# Direction of chemical transport from the sign of the reaction enthalpy

In chemical transport a solid A reacts with a gas B at one end of a tube, travels in the gaseous product C, and is deposited at the other end by the reverse reaction:

$$i\,\mathrm{A(s)}+k\,\mathrm{B(g)}\rightleftharpoons j\,\mathrm{C(g)},\qquad i,j,k>0. \tag{1}$$

## Premises and conventions

1. Reaction (1) is the single reaction in the system. A is a pure solid of activity 1 and covers both end faces of the tube.
2. The gas is an ideal mixture of B and C. The mole fraction of C is $x$, and that of B is $1-x$.
3. The total pressure $p$ is uniform and fixed. End 1, at $z=0$, is held at temperature $T_1$, and end 2, at $z=L$, is held at $T_2$.
4. The reaction takes place at the two end faces and is at equilibrium there. It does not take place in the gas or on the side wall.
5. The state is steady and one-dimensional, and the end faces are treated as stationary. The gas moves by Fickian diffusion and by the net molar flow that the reaction requires. Thermal diffusion and buoyancy are not part of the model.

The standard quantities $\Delta H^\circ$, $\Delta S^\circ$ and $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$ refer to one mole of reaction (1), read from left to right, at the standard pressure $p^\circ$ = 1 bar. A positive $\Delta H^\circ$ thus means that taking A into the gas absorbs heat. Fluxes count as positive from end 1 to end 2, and $R$ is the gas constant.

## Problem 1. Gas composition over the solid

*Show that each value of the equilibrium constant $K$ fixes one equilibrium fraction $x_e$ of C, and that $x_e$ rises with $K$ at fixed pressure.*

**Solution.** By premises 1 and 2 the chemical potentials are

$$\mu_A=\mu_A^\circ,\qquad \mu_B=\mu_B^\circ+RT\ln\frac{(1-x)p}{p^\circ},\qquad \mu_C=\mu_C^\circ+RT\ln\frac{xp}{p^\circ}.$$

Equilibrium requires $j\mu_C-k\mu_B-i\mu_A=0$. With $\ln K=-\Delta G^\circ/RT$ this becomes

$$j\ln x_e-k\ln(1-x_e)=\ln K+(k-j)\ln\frac{p}{p^\circ}. \tag{2}$$

Regarded as a function of $x$, the left side has the derivative

$$\frac{j}{x}+\frac{k}{1-x}=\frac{w(x)}{x(1-x)},\qquad w(x)\equiv j(1-x)+kx.$$

The function $w$ is a weighted mean of $j$ and $k$, so it is positive. The left side of (2) therefore rises monotonically, from $-\infty$ as $x\to0$ to $+\infty$ as $x\to1$, and takes each real value once. Equation (2) has one root in $0<x_e<1$, and

$$\left(\frac{\partial x_e}{\partial\ln K}\right)_p=\frac{x_e(1-x_e)}{w(x_e)}>0. \tag{3}$$

The inequality holds whether the reaction increases, decreases or conserves the number of gas molecules.

## Problem 2. Which end is richer in C?

*Find $\partial x_e/\partial T$ at fixed pressure and determine its sign.*

**Solution.** Differentiate $\ln K=-\Delta G^\circ/RT$ and use $d\Delta G^\circ/dT=-\Delta S^\circ$. The result is the van 't Hoff equation,

$$\frac{d\ln K}{dT}=\frac{\Delta G^\circ+T\Delta S^\circ}{RT^2}=\frac{\Delta H^\circ}{RT^2}, \tag{4}$$

in which $\Delta H^\circ$ may depend on temperature. The chain rule with (3) gives

$$\left(\frac{\partial x_e}{\partial T}\right)_p=\frac{x_e(1-x_e)}{w(x_e)}\,\frac{\Delta H^\circ}{RT^2}. \tag{5}$$

Every factor other than $\Delta H^\circ$ is positive. If $\Delta H^\circ>0$ throughout the interval between the two end temperatures, the gas at the hot end is richer in C. If $\Delta H^\circ<0$ throughout, the gas at the cold end is richer in C.

## Problem 3. From a composition difference to a flux

*For $j\ne k$ the gas as a whole flows along the tube. Find the amount $\Gamma$ of A carried from end 1 to end 2 per unit cross-section and time, given the end compositions $x_1=x_e(T_1)$ and $x_2=x_e(T_2)$. Can the flow reverse the direction set by diffusion?*

**Solution.** Let $J$ be the rate of reaction (1) at end 1, in moles of reaction per unit area and time. That face emits $jJ$ of C and absorbs $kJ$ of B. Nothing reacts or accumulates along the tube, so the molar fluxes at every $z$ are

$$N_C=jJ,\qquad N_B=-kJ.$$

At end 2 these fluxes drive the reverse reaction at the same rate. Solid thus disappears at end 1 and appears at end 2 at the rate $\Gamma=iJ$.

Fick's law for a binary mixture, with total concentration $c=p/RT$ and diffusion coefficient $D>0$, reads

$$N_C=x\,(N_B+N_C)-cD\,\frac{dx}{dz}.$$

The first term is the C carried by the net flow $N_B+N_C=(j-k)J$. Insert the fluxes and use $j-(j-k)x=w(x)$:

$$J\,w(x)=-cD\,\frac{dx}{dz}.$$

Separating the variables and integrating from end 1 to end 2 gives

$$\Gamma=\frac{i\,\Phi}{\Omega},\qquad \Phi\equiv\int_{x_2}^{x_1}\frac{dx}{w(x)},\qquad \Omega\equiv\int_0^L\frac{dz}{cD}. \tag{6}$$

Here $\Omega$ is a positive diffusion resistance and $\Phi$ is a dimensionless driving force. For $j\ne k$ the integral is

$$\Phi=\frac{1}{k-j}\,\ln\frac{j+(k-j)x_1}{j+(k-j)x_2}, \tag{7}$$

and for $j=k$ it is $\Phi=(x_1-x_2)/j$.

Since $w>0$, the integral $\Phi$ has the sign of $x_1-x_2$. The net flow changes the size of the flux but cannot reverse it. The solid moves from the end where the gas is richer in C to the end where it is poorer.

## Problem 4. The direction rule

*(a) Express $\Gamma$ through the reaction enthalpy and state the direction of transport. (b) What decides the direction if $\Delta H^\circ$ changes sign between $T_1$ and $T_2$? (c) At which composition does a small change in $\ln K$ drive the largest flux at given $\Omega$?*

**Solution.** (a) Substitute $x=x_e(T)$ in the integral $\Phi$ and use (5). This is a change of integration variable and does not require the gas inside the tube to be at equilibrium. It gives

$$\Gamma=\frac{i}{\Omega}\int_{T_2}^{T_1}f\big(x_e(T)\big)\,\frac{\Delta H^\circ(T)}{RT^2}\,dT,\qquad f(x)\equiv\frac{x(1-x)}{w(x)^2}>0. \tag{8}$$

If $\Delta H^\circ$ keeps one sign between the two temperatures, so does the integrand, and

$$\operatorname{sgn}\Gamma=\operatorname{sgn}\big[\Delta H^\circ\,(T_1-T_2)\big]. \tag{9}$$

**Under premises 1 to 5, A moves from hot to cold if $\Delta H^\circ>0$ throughout the temperature interval, and from cold to hot if $\Delta H^\circ<0$ throughout.** The pressure, the reaction entropy, the diffusion coefficient and the tube length enter (8) through the positive quantities $f$ and $\Omega$. They affect the rate and leave the direction unchanged.

(b) Write $K_1=K(T_1)$ and $K_2=K(T_2)$. By (3), $x_1-x_2$ has the sign of $\ln(K_1/K_2)$, and by Problem 3 so does $\Gamma$. Equation (4) gives

$$\ln\frac{K_1}{K_2}=\int_{T_2}^{T_1}\frac{\Delta H^\circ(T)}{RT^2}\,dT.$$

The solid moves toward the end with the smaller $K$. Rule (9) therefore still holds if $\Delta H^\circ$ is replaced by its mean over the interval, weighted with $1/T^2$.

(c) By (3) and (6), a small change in $\ln K$ contributes $f\,d\ln K$ to $\Phi$. Expanding the squares verifies the identity

$$\frac{1}{4jk}-f(x)=\frac{\big[j(1-x)-kx\big]^2}{4jk\,w(x)^2}\ge0.$$

The right side vanishes at $x^*=j/(j+k)$, where $f$ reaches its maximum $1/(4jk)$. Integrating over $\ln K$ then bounds the driving force:

$$|\Phi|\le\frac{1}{4jk}\left|\ln\frac{K_1}{K_2}\right|. \tag{10}$$

## Problem 5. Nickel in carbon monoxide: direction

*Consider a model of nickel transport with the single reaction*

$$\mathrm{Ni(s)}+4\,\mathrm{CO(g)}\rightleftharpoons\mathrm{Ni(CO)_4(g)}.$$

*Take the assumed, temperature-independent values $\Delta H^\circ$ = −160 kJ/mol and $\Delta S^\circ$ = −400 J/(mol K). These are round model parameters, and the results below belong to this model. The ends are at $T_1$ = 350 K and $T_2$ = 470 K, and the pressure is $p$ = 1 bar. Find the end compositions, the direction of transport and the temperature at which $f$ is largest.*

**Solution.** Here $i=1$, $k=4$ and $j=1$, so $w=1+3x$. Equation (2) becomes

$$\frac{x_e}{(1-x_e)^4}=K\left(\frac{p}{p^\circ}\right)^3,\qquad \ln K=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}. \tag{11}$$

Solving for the root between 0 and 1 at each end gives:

| End | $T$ (K) | $K$ | Carbonyl fraction $x_e$ |
|---|---|---|---|
| 1 (cold) | 350 | 966 | 0.829 |
| 2 (hot) | 470 | 7.73 × 10⁻⁴ | 7.71 × 10⁻⁴ |

The gas is mostly carbonyl at the cold end and mostly carbon monoxide at the hot end. Both $\Delta H^\circ$ and $T_1-T_2$ are negative, so (9) gives $\Gamma>0$. Nickel is consumed at the cold end and deposited at the hot end, and the carbon monoxide released there returns to the cold end.

The weight $f$ is largest at $x^*=1/5$. Putting this composition into (11) and solving for the temperature gives

$$T^*=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln K^*},\qquad K^*=\frac{1/5}{(4/5)^4}\left(\frac{p^\circ}{p}\right)^3.$$

The value is $T^*$ = 406 K, which lies between the two end temperatures.

## Problem 6. Nickel in carbon monoxide: rate and pressure

*The tube of Problem 5 has length $L$ = 10 cm, cross-section 1 cm² and a linear temperature profile. Assume the model law $D=D_0\,(T/T_0)^{3/2}(p^\circ/p)$, with an assumed $D_0$ = 0.2 cm²/s at $T_0$ = 400 K. (a) Find the mass of nickel moved in 3600 s, taking the atomic mass as 58.69 amu. (b) How do the rate and the direction respond to the pressure and to the assumed entropy?*

**Solution.** (a) The product $cD=(p^\circ D_0/RT_0)\sqrt{T/T_0}$ is independent of pressure. With $dz=L\,dT/(T_2-T_1)$, the resistance in (6) is

$$\Omega=\frac{LRT_0}{p^\circ D_0}\,\frac{2}{\sqrt{T_1/T_0}+\sqrt{T_2/T_0}},$$

which equals 165 m² s/mol. Equations (6) and (7) give

$$\Gamma=\frac{\Phi}{\Omega},\qquad \Phi=\frac13\ln\frac{1+3x_1}{1+3x_2}. \tag{12}$$

The compositions of Problem 5 yield $\Phi$ = 0.416, below the bound of 0.877 set by (10). The flux is $\Gamma$ = 0.00252 mol/(m² s). Multiplying by the cross-section, the time and the molar mass gives 53.3 mg of nickel deposited at the hot end.

The net molar flow is $N_B+N_C=-3\Gamma$. It points toward the cold end, against the diffusion of the carbonyl. Without the flow term in Fick's law the driving force would be $x_1-x_2$ = 0.828, so the flow multiplies the rate by 0.50.

(b) Solving (11) and (12) at other pressures, with the same end temperatures, gives:

| $p$ (bar) | $x_1$ (cold) | $x_2$ (hot) | $\Phi$ | $\Gamma$ in mol/(m² s) |
|---|---|---|---|---|
| 0.01 | 9.62 × 10⁻⁴ | 7.73 × 10⁻¹⁰ | 9.60 × 10⁻⁴ | 5.83 × 10⁻⁶ |
| 0.1 | 0.272 | 7.73 × 10⁻⁷ | 0.199 | 0.00121 |
| 1 | 0.829 | 7.71 × 10⁻⁴ | 0.416 | 0.00252 |
| 10 | 0.968 | 0.248 | 0.269 | 0.00163 |

By (11), both fractions tend to 0 as $p\to0$ and to 1 as $p\to\infty$. In either limit $\Phi$ vanishes, so the model's rate has a maximum at an intermediate pressure. Among the tabulated pressures the rate is largest at 1 bar.

The entropy and the pressure enter (11) in the combination $\Delta S^\circ/R+3\ln(p/p^\circ)$, and neither enters $\Omega$. Raising the assumed $\Delta S^\circ$ by $3R\ln10$ = 57.4 J/(mol K) therefore has the same effect on the rate as a tenfold rise in pressure.

Over what range of pressure is the transport fast, and how does that range depend on the entropy? The plot shows $\Gamma$ against $p$ with the ends at 350 K and 470 K and $\Delta H^\circ$ = −160 kJ/mol, for the assumed $\Delta S^\circ$ = −400 J/(mol K) and for values 57.4 J/(mol K) higher and lower. Each curve passes through one maximum and falls toward zero on both sides without changing sign, and each step up in entropy moves the curve one decade toward lower pressure at unchanged height.

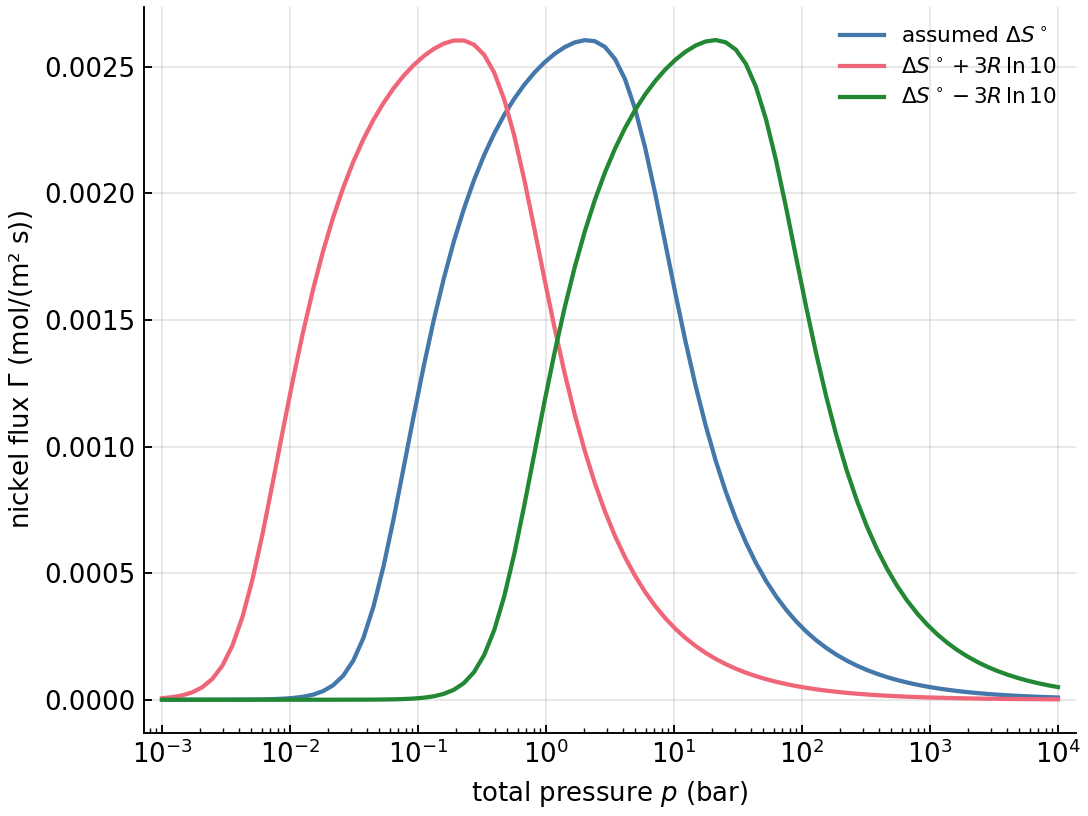

The size of the flux thus depends on the assumed entropy and on the pressure, while its sign is fixed by (9). With the assumed negative reaction enthalpy, the model carries nickel from the end at 350 K to the end at 470 K at every pressure and for every value of $\Delta S^\circ$.